# False mass from a thermal transient on a quartz crystal

**Result.** A crystal microbalance converts its fractional frequency shift into areal mass. Let a temperature disturbance $\theta(t)$ add the fractional shift

$$y_T=a\,\theta+b\,\frac{d\theta}{dt},$$

where $a$ is the static and $b$ the dynamic temperature coefficient. If the disturbance decays freely as $\theta=\theta_0e^{-t/\tau}$ for $t>0$, the false areal mass is

$$m_T(t)=-\rho_q t_q\,\theta_0\left(a-\frac{b}{\tau}\right)e^{-t/\tau}.$$

Here $\rho_q$ and $t_q$ are the density and thickness of the crystal. For nonzero $a$ and $b$ of the same sign, the static and dynamic parts cancel throughout the decay when $\tau=b/a$.

**Conventions.** Time $t$ starts when the plasma is switched off. The disturbance $\theta$ is measured from the steady crystal temperature before the exposure, at which the frequency baseline is taken. Added mass counts as positive and lowers the frequency.

## Problem

A plasma exposure in an atomic layer deposition cycle heats a model quartz crystal, held at 100 °C, by 1 K. After switch-off the crystal relaxes exponentially to its initial temperature, and its true areal mass stays constant. The coefficients $a$ and $b$ refer to the holding temperature.

| Quantity | Value | Status |
|---|---|---|
| Temperature rise at switch-off, $\theta_0$ | 1 K | given |
| Time of the mass reading, $t_1$ | 15 s | given |
| Tolerated false mass, $m_{tol}$ | 5 ng/cm² | given |
| Crystal density, $\rho_q$ | 2.6 g/cm³ | assumed |
| Crystal thickness, $t_q$ | 0.3 mm | assumed |
| Static coefficient, $a$ | 2 × 10⁻⁶ K⁻¹ | assumed |
| Dynamic coefficient, $b$ | 8 × 10⁻⁶ s/K | assumed |
| Thermal relaxation time, $\tau$ | 10 s | assumed |

Find:

1. the false mass just after switch-off and at $t_1$;
2. the relaxation time for which the false mass vanishes during the decay;
3. the earliest time after switch-off at which the magnitude of the false mass has fallen to $m_{tol}$.

## Solution

**Answers for the model crystal.**

1. The false mass is −93.6 ng/cm² just after switch-off and −20.9 ng/cm² at $t_1$.
2. The cancelling relaxation time is 4 s.
3. The tolerance is reached 29.3 s after switch-off.

### From frequency to mass

Treat the crystal as an elastic plate with shear modulus $\mu$, vibrating in its fundamental thickness-shear mode. One face, at $x=0$, is free. A thin rigid layer of areal mass $m$ moves with the other face, at $x=t_q$. The displacement

$$w=W\cos(kx)\cos(\omega t),\qquad \omega^2=\frac{\mu k^2}{\rho_q},$$

satisfies the wave equation and the free-face condition. Newton's law for the layer reads

$$m\,\frac{\partial^2w}{\partial t^2}=-\mu\,\frac{\partial w}{\partial x}\quad\text{at }x=t_q .$$

Inserting $w$ gives $-m\omega^2\cos(kt_q)=\mu k\sin(kt_q)$. With $X=kt_q$ and $r=m/(\rho_qt_q)$ this becomes

$$\tan X=-rX .$$

The unloaded fundamental has $X=\pi$. Setting $X=\pi+\varepsilon$ and keeping first order in $r$ gives $\varepsilon=-\pi r$. Frequency is proportional to $X$ at fixed $\mu$, $\rho_q$ and $t_q$, so the fractional shift caused by mass is

$$y_m=\frac{\varepsilon}{\pi}=-\frac{m}{\rho_qt_q}.$$

To first order the mass and temperature shifts add. A monitor that assigns their sum to mass therefore reports

$$m_{read}=-\rho_qt_q\,(y_m+y_T)=m+m_T,\qquad m_T=-\rho_qt_q\,y_T .$$

### From temperature to false mass

For the free decay,

$$\frac{d\theta}{dt}=-\frac{\theta_0}{\tau}e^{-t/\tau},$$

and hence

$$y_T=a\theta_0e^{-t/\tau}-\frac{b\theta_0}{\tau}e^{-t/\tau}
=\theta_0\left(a-\frac b\tau\right)e^{-t/\tau}.$$

Multiplication by $-\rho_qt_q$ proves the stated formula. Its units agree: $a$ and $b/\tau$ are both in K⁻¹, $\theta_0$ is in K, and $\rho_qt_q$ is a mass per area.

### 1. False mass after the exposure

The areal mass of the crystal is

$\rho_qt_q$ = (2.6 g/cm³)(0.3 mm) = 78 mg/cm².

During the decay the dynamic term $b\,d\theta/dt$ equals $-(b/\tau)\theta$, with

$b/\tau$ = (8 × 10⁻⁶ s/K)/(10 s) = 8.00 × 10⁻⁷ K⁻¹.

The difference is $a-b/\tau$ = 1.20 × 10⁻⁶ K⁻¹. Multiplying it by $-\rho_qt_q\theta_0$ gives the false mass just after switch-off. The factor $e^{-t_1/\tau}$ = 0.223 then gives the value at $t_1$.

| Contribution | Just after switch-off (ng/cm²) | At $t_1$ (ng/cm²) |
|---|---|---|
| Static, $-\rho_qt_qa\theta$ | −156 | −34.8 |
| Dynamic, $-\rho_qt_qb\,d\theta/dt$ | 62.4 | 13.9 |
| Sum, $m_T$ | −93.6 | −20.9 |

A mass gain formed from the reading at $t_1$ minus the baseline is therefore too low by 20.9 ng/cm².

### 2. Cancellation

Since $\theta_0$ and the exponential are nonzero, $m_T=0$ requires $a-b/\tau=0$. Thus

$\tau=b/a$ = (8 × 10⁻⁶ s/K)/(2 × 10⁻⁶ K⁻¹) = 4 s.

A relaxation time is positive, so this solution requires $a$ and $b$ to have the same sign. For positive $a$, $b$ and $\theta_0$, a longer relaxation time gives a negative false mass and a shorter one gives a positive false mass. If $b$ had the opposite sign and the same magnitude, both contributions would be negative, and their sum just after switch-off would be −218 ng/cm².

The curve for $\tau$ = 4 s stays at zero throughout the decay, while the shorter relaxation time gives a positive false mass and the two longer ones a negative false mass. Plotted is $m_T(t)$ after switch-off for four relaxation times, with $\theta_0$, $a$, $b$, $\rho_q$ and $t_q$ fixed at their values in the problem's table.

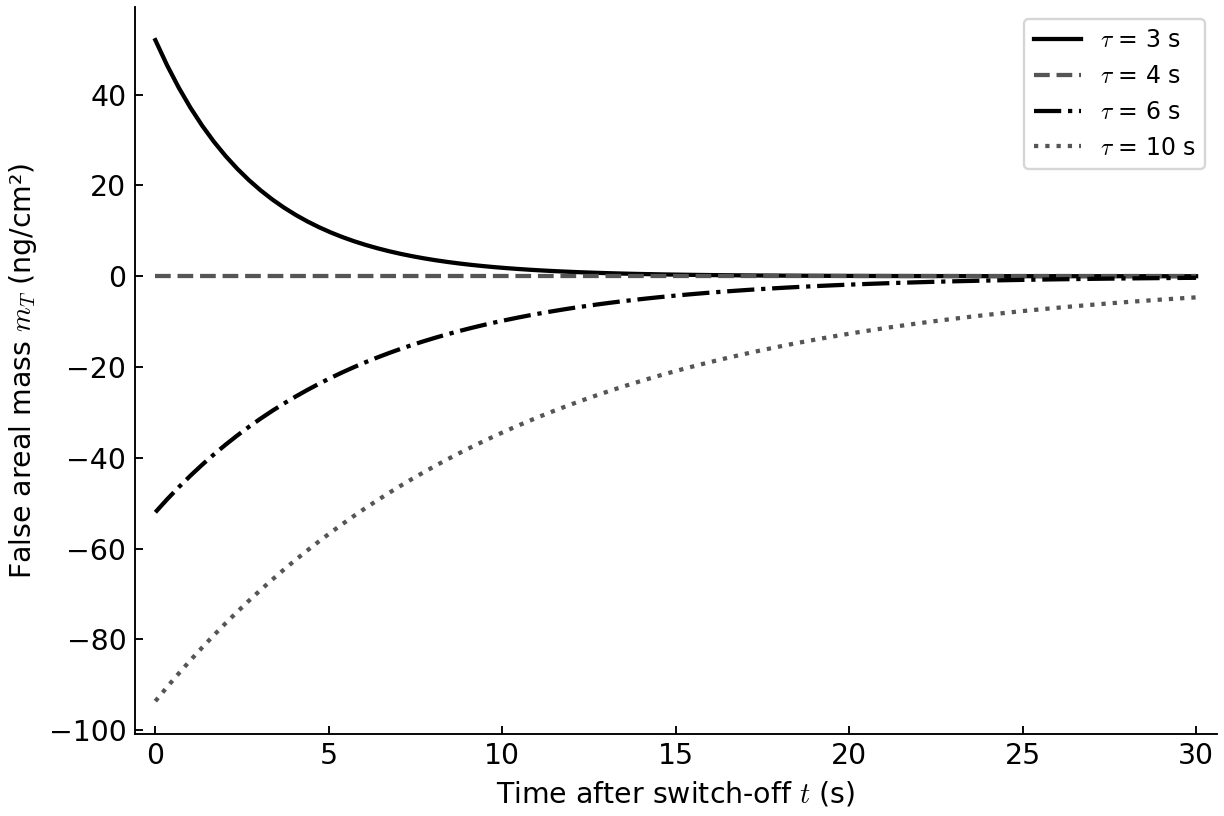

The cancellation belongs to the free decay. Suppose that constant plasma heating drives the crystal from $\theta=0$ towards a steady rise $\theta_s$ with the same relaxation time:

$$\frac{d\theta}{dt}=\frac{\theta_s-\theta}{\tau}.$$

Then

$$y_T=\left(a-\frac b\tau\right)\theta+\frac{b\theta_s}{\tau}.$$

At $\tau=b/a$ this equals $a\theta_s$. The monitor thus shows a constant false mass $-\rho_qt_qa\theta_s$ during heating, which vanishes at switch-off.

### 3. Waiting time

The magnitude $|m_T|$ decreases exponentially from $|m_T(0^+)|$, its value just after switch-off. For $|m_T(0^+)|>m_{tol}$, setting $|m_T(t)|=m_{tol}$ gives

$$t=\tau\ln\frac{|m_T(0^+)|}{m_{tol}} .$$

With the data,

$t$ = (10 s) ln[(93.6 ng/cm²)/(5 ng/cm²)] = 29.3 s.

From this time on, the false mass stays within the tolerance.